# Why does the electron–electron cusp give a $k^{-4}$ tail, and where does the tail set in?

## Question

Along the adiabatic connection the repulsion is $\lambda/u$, with $u$ the electron separation. I have read that the spherically averaged pair density then starts as $P(0)(1+\lambda u)$ for opposite spins and as $u^2(1+\lambda u/2)$ for parallel spins, and that the uniform gas obeys Kimball's relation $1-S(k)\to 8\pi\lambda n g(0)/k^4$.

Where do these factors come from, and what are "small $u$" and "large $k$" measured against? Does the tail keep growing with $\lambda$? I would like numbers for the Hooke atom at $\omega=1/2$, where $\psi$ is $1+u/2$ times a Gaussian.

## Answer

The tail is the Fourier transform of the cusp, and its amplitude is proportional to $\lambda$ times the contact value of the pair density. In the Hooke atom at fixed trap frequency $\omega$, that product rises linearly in $\lambda$ at weak coupling and vanishes as $\lambda\to\infty$.

I use Hartree atomic units and $\lambda\ge0$. On the adiabatic connection the external potential changes with $\lambda$ so that the ground-state density $n$ stays fixed. The pair density $P(\mathbf r,\mathbf r')$ integrates to $N(N-1)$ for $N$ electrons, and the exchange-correlation hole is $h=P/n(\mathbf r)-n(\mathbf r')$. A bar denotes the average over directions of $\mathbf u=\mathbf r'-\mathbf r$.

### 1. Small separation: the cusp

Let two electrons meet at a point where the external potential is smooth, away from the other electrons. Assume that the expansion in $u$ may be integrated term by term over the remaining coordinates.

The reduced mass is $1/2$, so the singular part of the Hamiltonian is $-\nabla_u^2+\lambda/u$. Insert a partial wave $u^l(1+\beta u+\dots)Y_{lm}$. All other terms of the Schrödinger equation begin at order $u^l$, so order $u^{l-1}$ requires

$$-[(l+1)(l+2)-l(l+1)]\beta+\lambda=0,\qquad \beta=\frac{\lambda}{2(l+1)}.$$

Squaring doubles $\beta$, and the spherical average removes cross terms between different $l$. For opposite spins $l=0$ leads. For parallel spins antisymmetry excludes even $l$, and $l=1$ leads:

$$\bar P_{\uparrow\downarrow}=P_{\uparrow\downarrow}(0)\,[1+\lambda u+O(u^2)],\qquad \bar P_{\uparrow\uparrow}\propto u^2\left[1+\frac{\lambda u}{2}+O(u^2)\right].\tag{1}$$

Holding $\mathbf r$ fixed instead of the pair's midpoint adds a first correction that is odd in $\mathbf u$ and averages to zero. Where $n$ is smooth, the hole therefore has the slope

$$\left.\partial_u\bar h\right|_{u=0}=\lambda\,[n(\mathbf r)+h(\mathbf r,\mathbf r)].\tag{2}$$

### 2. Large wave vector: the tail

Take a radial function $f=f_0+f_1u+f_2u^2+\dots$ such that $uf$ is smooth for $u\ge0$, and such that $uf$ and its derivatives are integrable and vanish at infinity. Repeated integration by parts gives

$$\tilde f(k)=\frac{4\pi}{k}\int_0^\infty uf\sin ku\,du=-\frac{8\pi f_1}{k^4}+\frac{96\pi f_3}{k^6}+\dots\tag{3}$$

The even powers of $u$ drop out of this series.

For the unpolarized uniform gas write $P=n^2g$, with $g=(g_{\uparrow\downarrow}+g_{\uparrow\uparrow})/2$, and define $S=1+n\tilde f$ with $f=g-1$, assumed to meet these conditions. Equation (1) gives $f_1=\lambda g(0)$, hence

$$1-S(k)\to\frac{8\pi\lambda n\,g(0)}{k^4}.\tag{4}$$

Here $g(0)=g_{\uparrow\downarrow}(0)/2$ is the spin-averaged value. Parallel spins, with $g_{\uparrow\uparrow}=Bu^2(1+\lambda u/2+\dots)$, have no linear term. Their contribution to $S$ starts at $+24\pi\lambda nB/k^6$.

### 3. Dimensional analysis

By (1), $\lambda$ is an inverse length. Measuring lengths in units of $1/\lambda$ turns the Hamiltonian into $\lambda^2$ times one with unit coupling, so

$$P^\lambda[n](\mathbf r,\mathbf r')=\lambda^6P^1[n'](\lambda\mathbf r,\lambda\mathbf r'),\qquad n'(\mathbf r)=\lambda^{-3}n(\mathbf r/\lambda).$$

The uniform gas has one other length, $r_s$, defined by $n=3/(4\pi r_s^3)=k_F^3/(3\pi^2)$. Thus $g(0)=G(\lambda r_s)$ is a function of one variable, and (4) reads

$$1-S\to\frac{8}{3\pi}\,\frac{\lambda}{k_F}\,G(\lambda r_s)\left(\frac{k_F}{k}\right)^4.$$

Without interaction opposite spins are uncorrelated, so $G(0)=1/2$. Assume the expansion $G(y)=\tfrac12(1-\eta y+\dots)$. At small $\lambda r_s$ the coefficient of $(k_F/k)^4$ is then 0.221 $\lambda r_s(1-\eta\lambda r_s)$.

The exchange-correlation energy involves the average $g_{\rm av}=\int_0^1g^\lambda d\lambda$. Its relative slope at contact is

$$\frac{g_{\rm av}'(0)}{g_{\rm av}(0)}=\frac{\int_0^{r_s}yG(y)\,dy}{r_s\int_0^{r_s}G(y)\,dy}.$$

At high density this is $1/2-\eta r_s/12+\dots$. At low density it falls as $1/r_s$, provided both integrals converge at infinity.

### 4. The Hooke atom has one parameter

Put two electrons in the potential $\omega^2r^2/2$. Varying $\lambda$ at fixed $\omega$ holds the potential fixed instead of the density. Equations (1)–(3) still apply, since their derivation did not use a fixed density.

The singlet ground state factorizes into $e^{-\omega R^2}$, with $\mathbf R$ the midpoint, and a relative function that obeys

$$\left(-\nabla_u^2+\frac{\omega^2u^2}{4}+\frac{\lambda}{u}\right)\varphi=\varepsilon\varphi.\tag{5}$$

With $x=\sqrt\omega\,u$ the operator becomes $\omega(-\nabla_x^2+x^2/4+\gamma/x)$, where

$$\gamma=\lambda/\sqrt\omega.$$

A stiff trap is therefore equivalent to weak coupling, and a soft trap to strong coupling.

Let $p(u)=\varphi^2$, normalized by $\int p\,d^3u=1$, and let $F(k)$ be its transform. These take the places of $ng$ and $S-1$. A power series in (5) gives

$$\frac{\varphi}{\varphi(0)}=1+\frac\lambda2u+\left(\frac{\lambda^2}{12}-\frac\varepsilon6\right)u^2+\left(\frac{\lambda^3}{144}-\frac{\lambda\varepsilon}{18}\right)u^3+\dots,$$

$$\frac{p}{p(0)}=1+\lambda u+\left(\frac{5\lambda^2}{12}-\frac\varepsilon3\right)u^2+\left(\frac{7\lambda^3}{72}-\frac{5\lambda\varepsilon}{18}\right)u^3+\dots\tag{6}$$

Then (3) yields the tail with its leading correction:

$$F(k)=-\frac{A}{k^4}\left[1+\frac{\kappa^2}{k^2}+O(k^{-4})\right],\qquad A=8\pi\lambda p(0),\qquad \kappa^2=\frac{10\varepsilon}{3}-\frac{7\lambda^2}{6}.\tag{7}$$

The coefficient $\kappa^2$ may have either sign. Two crossover scales follow. The quadratic term of (6) matches the linear one in size at $u_c=\lambda/|5\lambda^2/12-\varepsilon/3|$, and the correction in (7) matches the leading term at $k=|\kappa|$. It remains to find $\varepsilon$ and $p(0)$ in each regime.

### 5. Weak coupling, $\gamma\ll1$

The unperturbed $s$ states are $L_j^{1/2}(x^2/2)\,e^{-x^2/4}$, with Laguerre polynomials $L_j^{1/2}$ and energies $\omega(3/2+2j)$. The ground state has $p(0)=(\omega/2\pi)^{3/2}$. Expand $1/x=\sum_jd_jL_j^{1/2}(x^2/2)$. Orthogonality gives

$$d_jL_j^{1/2}(0)=\sqrt{\frac2\pi}\;4^{-j}\binom{2j}{j}.$$

In first order the energy shifts by $\omega\gamma d_0$, and $\varphi(0)$ changes by the fraction $-\gamma\sum_{j\ge1}d_jL_j^{1/2}(0)/(2j)$. The binomial series of $(1-t)^{-1/2}$ does the sum:

$$\sum_{j\ge1}\frac{4^{-j}}{j}\binom{2j}{j}=\int_0^1\frac{(1-t)^{-1/2}-1}{t}\,dt=2\ln2.$$

With $c=2\ln2\,\sqrt{2/\pi}$ = 1.106,

$$\frac\varepsilon\omega=\frac32+\sqrt{\frac2\pi}\,\gamma+O(\gamma^2),\qquad \ln\frac{p(0)}{(\omega/2\pi)^{3/2}}=-c\gamma+O(\gamma^2).\tag{8}$$

The correction to the logarithm reaches unit size at $\gamma=1/c$ = 0.904. The tail parameters are

$$A\simeq\sqrt{\frac8\pi}\,\omega^2\gamma\,(1-c\gamma),\qquad \kappa^2\simeq5\omega\left(1+\frac23\sqrt{\frac2\pi}\,\gamma\right).$$

At fixed $\omega$ the linear region of the cusp shrinks to zero as $\lambda\to0$, since $u_c\simeq2\lambda/\omega$.

In this regime $k\gg|\kappa|$ is not sufficient for the tail to dominate. At $\lambda=0$ the transform is $e^{-k^2/2\omega}$, which contributes to no order of (7). The tail overtakes this Gaussian at the larger root of

$$e^{-k^2/2\omega}=\sqrt{\frac8\pi}\,\frac{\gamma\omega^2}{k^4},\qquad \frac{k^2}{\omega}=2\ln\frac1\gamma+4\ln\ln\frac1\gamma+O(1).$$

For $\gamma$ = 0.01 the root is $k/\sqrt\omega$ = 4.51. It moves to infinity as $\gamma\to0$.

### 6. Strong coupling, $\gamma\gg1$

The function $\chi\propto x\varphi$, normalized by $\int_0^\infty\chi^2dx=1$, obeys $-\chi''+V\chi=(\varepsilon/\omega)\chi$ with $V=x^2/4+\gamma/x$. The minimum of $V$ lies at $x_0=(2\gamma)^{1/3}$, and near it $V\simeq\frac34x_0^2+\frac34(x-x_0)^2$. The harmonic ground state gives

$$\frac\varepsilon\omega\simeq\frac34x_0^2+\frac{\sqrt3}{2},\qquad \chi(x_0)^2\simeq\left(\frac{\sqrt3}{2\pi}\right)^{1/2}.\tag{9}$$

The zero-point correction equals the classical term at $\gamma$ = 0.620.

To reach contact the pair must tunnel. With $s=x/x_0<1$,

$$V-V(x_0)=x_0^2q^2,\qquad q(s)=\frac{1-s}{2}\sqrt{\frac{s+2}{s}}.$$

Insert the WKB form $\chi=a(s)\exp(-x_0^2\int_s^1q\,ds')$. The terms of order $x_0^2$ cancel, and the next order requires $2qa'+q'a=-(\sqrt3/2)a$. In terms of $w=\sqrt{s/(s+2)}$ the solution is

$$a^2\propto\frac{w(1-w^2)}{(1+\sqrt3\,w)^2}\left(\frac{1+w}{1-w}\right)^{\sqrt3},$$

and (9) fixes its constant at $s=1$.

Near the origin $\gamma/x$ dominates, so $\chi=\chi'(0)\sqrt{x/\gamma}\,I_1(2\sqrt{\gamma x})$, with $I_1$ the modified Bessel function. For $1/\gamma\ll x\ll x_0^{-1/3}$ both forms of $\chi^2$ vary as $\sqrt x\,e^{4\sqrt{\gamma x}}$. Matching them and using $p(0)=\omega^{3/2}\chi'(0)^2/4\pi$ gives

$$p(0)\simeq C\,\omega^{3/2}x_0^4\,e^{-bx_0^2},\tag{10}$$

$$b=2\int_0^1q\,ds=\frac32\ln(2+\sqrt3),\qquad C=\frac{3\sqrt3}{2}\left(\frac{\sqrt3}{2\pi}\right)^{1/2}(2+\sqrt3)^{-\sqrt3}.$$

Numerically $b$ = 1.975 and $C$ = 0.139.

The exponential in $\gamma^{2/3}$ outweighs every power of $\gamma$. At fixed $\omega$ the amplitude $A$ thus vanishes in both limits and has a maximum at intermediate coupling. The interaction now sets both crossover scales:

$$u_c\simeq\frac{12}{5\lambda},\qquad \kappa^2\simeq-\frac76\lambda^2+\frac52\,\omega x_0^2.$$

Since $\kappa^2$ has changed sign, $-k^4F$ approaches $A$ from above at weak coupling and from below at strong coupling. A zero of $\kappa^2$ lies at $\gamma=\sqrt{10}$, where the nodeless function $(1+\sqrt{10}\,x/2+x^2/2)e^{-x^2/4}$ solves (5) with $\varepsilon=7\omega/2$.

### 7. Numbers at $\omega=1/2$, $\lambda=1$

Here $\gamma=\sqrt2$, and $\varphi\propto(1+u/2)e^{-u^2/8}$ solves (5) with $\varepsilon=5/4$. Normalization gives

$$p(u)=\frac{(1+u/2)^2e^{-u^2/4}}{4\pi(8+5\sqrt\pi)}.$$

The table compares this with the two limits. The weak-coupling column uses the exponential of the first-order logarithm in (8).

| Quantity | Weak coupling, (8) | Closed form | Strong coupling, (9) and (10) |
|---|---|---|---|
| $\varepsilon$ | 1.31 | 1.25 | 1.18 |
| $p(0)$ | 0.00470 | 0.00472 | 0.00379 |
| $A$ | 0.118 | 0.119 | 0.0953 |

The setting lies beyond the weak-coupling crossover, with $c\gamma$ = 1.56. Repulsion has reduced $p(0)$ to a fraction 0.210 of its noninteracting value. The scaled amplitude $A/\omega^2$ is 0.474 here and has dropped to 0.166 at $\gamma=\sqrt{10}$.

**In real space**, the quadratic term of (6) vanishes, leaving $p/p(0)=1+u-u^3/4+\dots$. The cubic term therefore sets the crossover, matching the linear one at $u=2$. The distribution peaks at $u=\sqrt5-1$ = 1.24 bohr.

The pair density is $P=2\pi^{-3/2}e^{-R^2}p(u)$. Placing one electron at the trap centre and integrating over the other gives $n(0)$ = 0.0893 bohr$^{-3}$. The hole there has the contact value −0.0703 bohr$^{-3}$ and, by (2), the slope 0.0190 bohr$^{-4}$.

**In wave-vector space**, with Dawson's integral $D(k)=e^{-k^2}\int_0^ke^{t^2}dt$,

$$F(k)=\frac{\sqrt\pi\,(5-2k^2)e^{-k^2}+4+4(1-2k^2)D(k)/k}{8+5\sqrt\pi}.$$

The even terms of $(1+u/2)^2$ produce the Gaussian, and the cusp term $u$ produces the rest. Equation (7) gives $A=2/(8+5\sqrt\pi)$ and $\kappa^2=3$.

| $k$ (bohr$^{-1}$) | $F(k)$ | $-k^4F/A$ | $1+3/k^2$ |
|---|---|---|---|
| 1 | 0.226 | −1.90 | 4 |
| 2 | −0.0187 | 2.53 | 1.75 |
| 3 | −0.00259 | 1.77 | 1.33 |
| 5 | −2.17 × 10⁻⁴ | 1.14 | 1.12 |
| 10 | −1.22 × 10⁻⁵ | 1.03 | 1.03 |

The transform takes the negative sign of its tail at $k$ = 1.54 bohr$^{-1}$, below the crossover $\kappa$ = 1.73 bohr$^{-1}$. The ratio $-k^4F/A$ comes down to 1.1 at $k$ = 5.82 bohr$^{-1}$, where the leading correction in (7) would place that point at 5.48 bohr$^{-1}$.

The wave vector $k$ runs along the horizontal axis of the plot, which compares the closed form of $-k^4F/A$ at $\omega=1/2$, $\lambda=1$ with $1+\kappa^2/k^2$ from (7). The ratio changes sign, overshoots, and then approaches the pure tail, the line at 1, from above. The leading correction misses the overshoot but follows the closed form closely beyond about $3\kappa$.

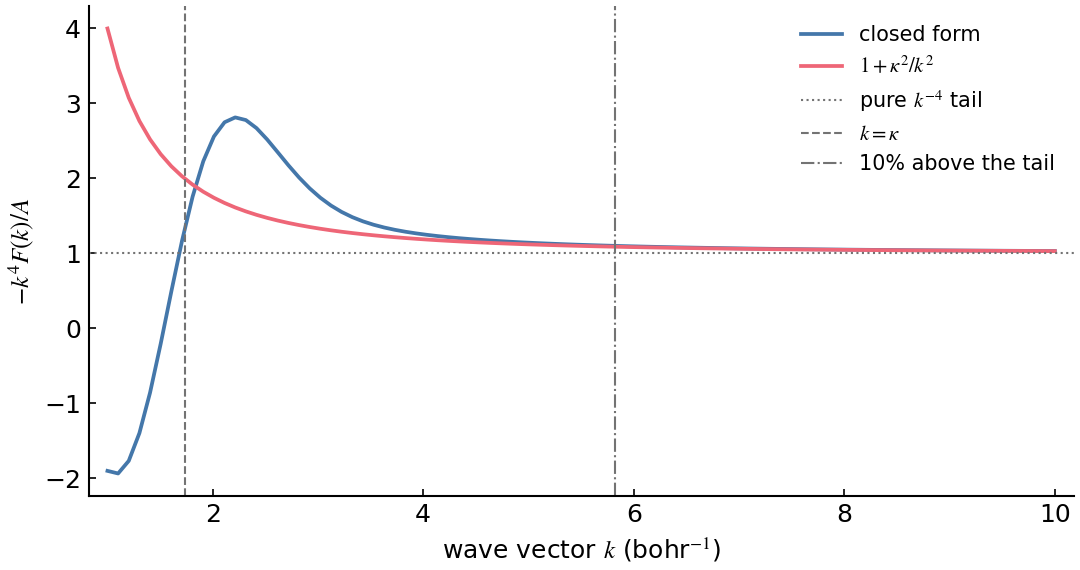

